\section*{Question}

An elliptical permalloy free layer lies in the plane of its film. It is modelled as one rigid magnetic moment $\mu$ with direction $\mathbf m$, easy axis $x$, in-plane axis $y$ and hard axis $z$ along the film normal. The easy-axis field is $B_k=$ 20 mT and the hard-axis field is $B_d=$ 0.9 T. The temperature is $T=$ 300 K. The model has an assumed damping constant $\alpha=$ 0.02, an assumed barrier $\Delta=$ 45 in units of $k_BT$, and an assumed $g$ factor of 2. No field is applied and no current flows.

One quantity is changed at a time. The moment $\mu$ and every quantity not named keep their values. For each change, predict the sign and size of the effect on the escape rate $\Gamma$ from one well by reasoning, then calculate it.

\begin{enumerate}
\item[(a)] The damping constant rises to 0.06.
\item[(b)] The hard-axis field falls to 0.45 T.
\item[(c)] The easy-axis field rises to 22 mT.
\item[(d)] The temperature rises to 360 K.
\item[(e)] The layer stays at the temperature of (d). Which easy-axis field restores the original rate?
\end{enumerate}

\section*{Solution}

\subsection*{The rate}

The energy, measured from its minima, is
\begin{equation}
E=\frac{\mu}{2}\left[B_k(1-m_x^2)+B_d m_z^2\right].
\label{energy}
\end{equation}
The minima are at $\mathbf m=\pm\hat{\mathbf x}$ and the saddles at $\mathbf m=\pm\hat{\mathbf y}$, where $E=\mu B_k/2$. Hence
\begin{equation}
\Delta=\frac{\mu B_k}{2k_BT}.
\label{barrier}
\end{equation}

The field derived from the energy is $\mathbf B=(B_km_x,\,0,\,-B_dm_z)$. With $\gamma=g\mu_B/\hbar>0$, the Landau--Lifshitz--Gilbert equation without noise reads
\begin{equation}
\dot{\mathbf m}=-\frac{\gamma}{1+\alpha^2}\left[\mathbf m\times\mathbf B+\alpha\,\mathbf m\times(\mathbf m\times\mathbf B)\right].
\end{equation}
Near $\mathbf m=\hat{\mathbf y}$, to first order in $m_x$ and $m_z$,
\begin{equation}
\frac{d}{dt}\left(\begin{array}{c}m_x\\ m_z\end{array}\right)
=\frac{\gamma}{1+\alpha^2}
\left(\begin{array}{cc}\alpha B_k & B_d\\ B_k & -\alpha B_d\end{array}\right)
\left(\begin{array}{c}m_x\\ m_z\end{array}\right).
\label{linear}
\end{equation}
The matrix without its prefactor has trace $\alpha(B_k-B_d)$ and determinant $-(1+\alpha^2)B_kB_d$. Its positive eigenvalue gives the growth rate
\begin{equation}
\lambda=\gamma\,\frac{\alpha(B_k-B_d)+\sqrt{\alpha^2(B_k+B_d)^2+4B_kB_d}}{2(1+\alpha^2)}.
\label{lambda}
\end{equation}

The curvatures of $E$ are $\mu B_k$ and $\mu(B_k+B_d)$ at a minimum, and $-\mu B_k$ and $\mu B_d$ at a saddle. Langer's theorem gives, for each saddle, $\lambda/2\pi$ times the square root of the ratio of the absolute curvature products, times $e^{-\Delta}$. The two equivalent saddles add:
\begin{equation}
\Gamma=\frac{\lambda}{\pi}\sqrt{1+\frac{B_k}{B_d}}\;e^{-\Delta}.
\label{rate}
\end{equation}
Here $\Gamma$ counts escapes from one well, so the mean lifetime in that well is $1/\Gamma$. For the initial state, $\lambda=$ 22.1 ns$^{-1}$ and $1/\Gamma=$ 156 years, with one year taken as 31557600 s.

\subsection*{Premises of the rate}

The theorem requires thermal noise consistent with the Boltzmann distribution, $\Delta\gg1$, and an energy loss between successive saddle passages that is large compared with $k_BT$. The last condition excludes the energy-diffusion regime. The loss follows from the orbit at the saddle energy.

Setting $E=\mu B_k/2$ in (\ref{energy}) gives $B_km_x^2=B_dm_z^2$, which describes two great circles through the saddles. On them $\mathbf m\cdot\mathbf B=0$. If $\theta$ is the angle along such a circle, measured from the midpoint between the saddles, then $|\mathbf B|=\sqrt{B_kB_d}\,\cos\theta$. To leading order in $\alpha$, the energy lost per unit of path is $\alpha\mu|\mathbf B|$, so the loss from saddle to saddle in units of $k_BT$ is
\begin{equation}
Q=\frac{\alpha\mu}{k_BT}\int_{-\pi/2}^{\pi/2}\sqrt{B_kB_d}\,\cos\theta\,d\theta
=4\alpha\Delta\sqrt{\frac{B_d}{B_k}}.
\label{loss}
\end{equation}
Over the initial state and all five changed states, the smallest $Q$ is 17.1 and the smallest $\Delta$ is 37.5. These values support the use of (\ref{rate}) throughout.

\subsection*{Two relations for quick reasoning}

With $s=\lambda/\gamma$, the characteristic equation of (\ref{linear}) becomes
\begin{equation}
(1+\alpha^2)s^2+\alpha(B_d-B_k)s-B_kB_d=0.
\label{quadratic}
\end{equation}
At $\alpha=0$ its positive root is $s=\sqrt{B_kB_d}$, and differentiation gives $ds/d\alpha=-(B_d-B_k)/2$ there. To first order in $\alpha$, therefore,
\begin{equation}
\ln s=\ln\sqrt{B_kB_d}-\alpha\,\frac{B_d-B_k}{2\sqrt{B_kB_d}}.
\label{small}
\end{equation}
If the damping term is dropped from the prefactor, (\ref{rate}) takes the form
\begin{equation}
\Gamma_0=\frac{\gamma}{\pi}\sqrt{B_k(B_k+B_d)}\;e^{-\Delta}.
\label{tst}
\end{equation}
This form serves to estimate the prefactor; the damping must still be strong enough to make $Q$ large.

A flux calculation confirms its numerical factor. Without damping, $\dot m_x=\gamma B_dm_ym_z$. Take the Boltzmann-weighted one-way flux through $m_x=0$ near both saddles and divide it by the Gaussian weight of one well. With $v=|m_z|$ on the crossing line, and $y$ and $z$ the small deviations in the well,
\begin{equation}
\frac{2\gamma B_d\,e^{-\Delta}\int_0^\infty v\,e^{-\Delta B_dv^2/B_k}\,dv}
{\int_{-\infty}^{\infty}e^{-\Delta y^2}dy\int_{-\infty}^{\infty}e^{-\Delta(1+B_d/B_k)z^2}dz}
=\Gamma_0 .
\end{equation}

\subsection*{(a) Larger damping}

\textbf{Reasoning.} The barrier does not contain $\alpha$, so only $\lambda$ can respond. In (\ref{linear}), damping feeds the departure $m_x$ in proportion to $\alpha B_k$ but removes the tilt $m_z$ in proportion to $\alpha B_d$. The tilt drives the departure through the large field $B_d$.

The sign follows from (\ref{quadratic}). For $B_d>B_k$ and fixed $s>0$, both terms containing $\alpha$ grow with $\alpha$, so the positive root must move down. The rate falls. Equation (\ref{small}) predicts that it is multiplied by
\begin{equation}
\exp\left[-(\alpha'-\alpha)\frac{B_d-B_k}{2\sqrt{B_kB_d}}\right],
\end{equation}
where $\alpha'$ is the new damping constant. The estimated factor is 0.877.

\textbf{Calculation.} Equation (\ref{rate}) gives a factor of 0.877, a fall of 12.3\%. The lifetime rises to 178 years.

\subsection*{(b) Smaller hard-axis field}

\textbf{Reasoning.} A softer hard axis lowers the energy at $\mathbf m=\pm\hat{\mathbf z}$, but the escape path crosses the saddles at $\pm\hat{\mathbf y}$. There $m_z=0$, so the barrier is unchanged. Without damping, the one-way flux across the saddles is also unchanged, since $2\gamma B_d\int_0^\infty v\,e^{-\Delta B_dv^2/B_k}\,dv=\gamma B_k/\Delta$ does not contain $B_d$. The response comes from the well: a smaller $B_d$ widens the thermal spread of $m_z$ there and so raises the well's weight, by which the flux is divided. Equation (\ref{tst}) estimates the factor as
\begin{equation}
\sqrt{\frac{B_k+B_d'}{B_k+B_d}},
\end{equation}
where $B_d'$ is the new hard-axis field. This is 0.715, so the rate should fall.

Damping makes the fall somewhat smaller. The reduction in (\ref{small}) can be written as $\alpha(\sqrt{B_d/B_k}-\sqrt{B_k/B_d})/2$, which decreases when $B_d$ decreases.

\textbf{Calculation.} The full factor is 0.729, a fall of 27.1\%. It lies above the estimate, as the damping correction requires. The lifetime rises to 213 years.

\subsection*{(c) Larger easy-axis field}

\textbf{Reasoning.} Two effects compete. The barrier grows in proportion to $B_k$, which suppresses escape. The prefactor also grows, as (\ref{tst}) shows. With $B_k'$ the new field, (\ref{tst}) gives
\begin{equation}
\ln\frac{\Gamma'}{\Gamma}\approx
-\Delta\left(\frac{B_k'}{B_k}-1\right)
+\frac12\ln\frac{B_k'(B_k'+B_d)}{B_k(B_k+B_d)}.
\end{equation}
The first term is $-$4.50 and the second is $+$0.0487. The barrier wins, and the rate should be multiplied by 0.0117.

\textbf{Calculation.} The full factor is 0.0117. The lifetime is therefore 85.5 times its initial value.

\subsection*{(d) Higher temperature}

\textbf{Reasoning.} At fixed moment, fields and damping, the prefactor of (\ref{rate}) does not contain $T$. The energy barrier in joules is also fixed, so $\Delta$ falls as $1/T$ and the rate rises. The slope at the initial temperature is $d\ln\Gamma/d\ln T=\Delta$. A linear step in $T$ therefore predicts an increase of $\ln\Gamma$ by $\Delta(T'-T)/T=$ 9, where $T'$ is the new temperature. This estimate is too large, because the slope $\Delta/T$ of $\ln\Gamma$ decreases during heating.

\textbf{Calculation.} The complete change is
\begin{equation}
\ln\frac{\Gamma'}{\Gamma}=\Delta\left(1-\frac{T}{T'}\right).
\end{equation}
It equals 7.50, so the rate is multiplied by 1808. The lifetime falls to 0.0861 years.

\subsection*{(e) Restoring the original rate}

\textbf{Reasoning.} Equation (\ref{barrier}) shows that the original $\Delta$ returns when $B_k$ is raised in proportion to temperature. This gives the trial field $B_1=B_kT'/T=$ 24 mT. The larger field also raises the prefactor, so the trial state still escapes too fast and a further increase is needed. If $\rho$ is the ratio of the new prefactor to the old one, the barrier must grow by $\ln\rho$. With $\rho$ taken from (\ref{tst}) at the trial field,
\begin{equation}
\delta B_k\approx\frac{B_1}{\Delta}\ln\rho,
\qquad
\rho=\sqrt{\frac{B_1(B_1+B_d)}{B_k(B_k+B_d)}}.
\end{equation}
The correction is 0.0498 mT.

\textbf{Calculation.} Let $B$ be the required field and $\lambda(B)$ the growth rate (\ref{lambda}) with $B_k$ replaced by $B$. Equal rates require
\begin{equation}
\ln\frac{\lambda(B)\sqrt{1+B/B_d}}{\lambda(B_k)\sqrt{1+B_k/B_d}}
=\Delta\left(\frac{B\,T}{B_k\,T'}-1\right).
\end{equation}
The numerical solution is $B=$ 24.054 mT, above the trial field as predicted.

Heating lifts the escape rate at every easy-axis field shown, and raising the field brings the hotter layer back to the original rate at the marked value $B$. The curves give the rate relative to that of the initial state at 300 K and 360 K, with $\mu$, $B_d=$ 0.9 T and $\alpha=$ 0.02 held fixed. The hotter curve is less steep, because the same increase in field adds less to the barrier in units of the thermal energy.

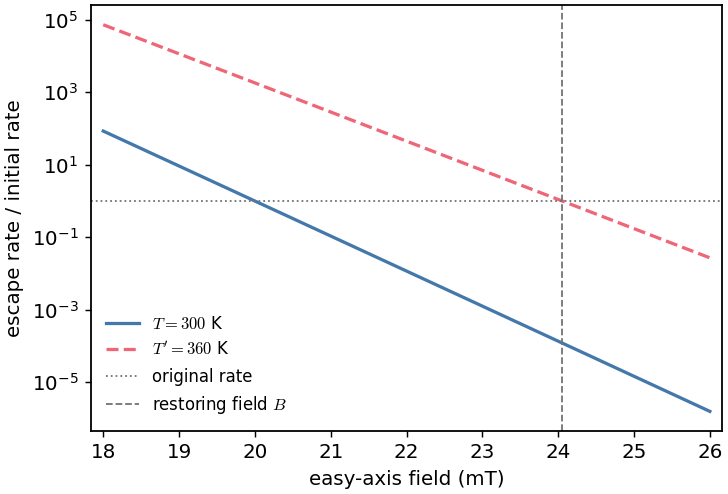

\subsection*{Summary of answers}

For (a) to (d), the changes of $\ln\Gamma$ are:

\begin{center}
\begin{tabular}{lcc}
Change & Estimate & Full result\\
\hline
(a) larger $\alpha$ & −0.131 & −0.131\\
(b) smaller $B_d$ & −0.336 & −0.316\\
(c) larger $B_k$ & −4.45 & −4.45\\
(d) larger $T$ & 9 & 7.50
\end{tabular}
\end{center}

Changes (a) and (b) act through the prefactor alone. Change (d) acts through the exponent alone. Change (c) acts through both, with opposite signs.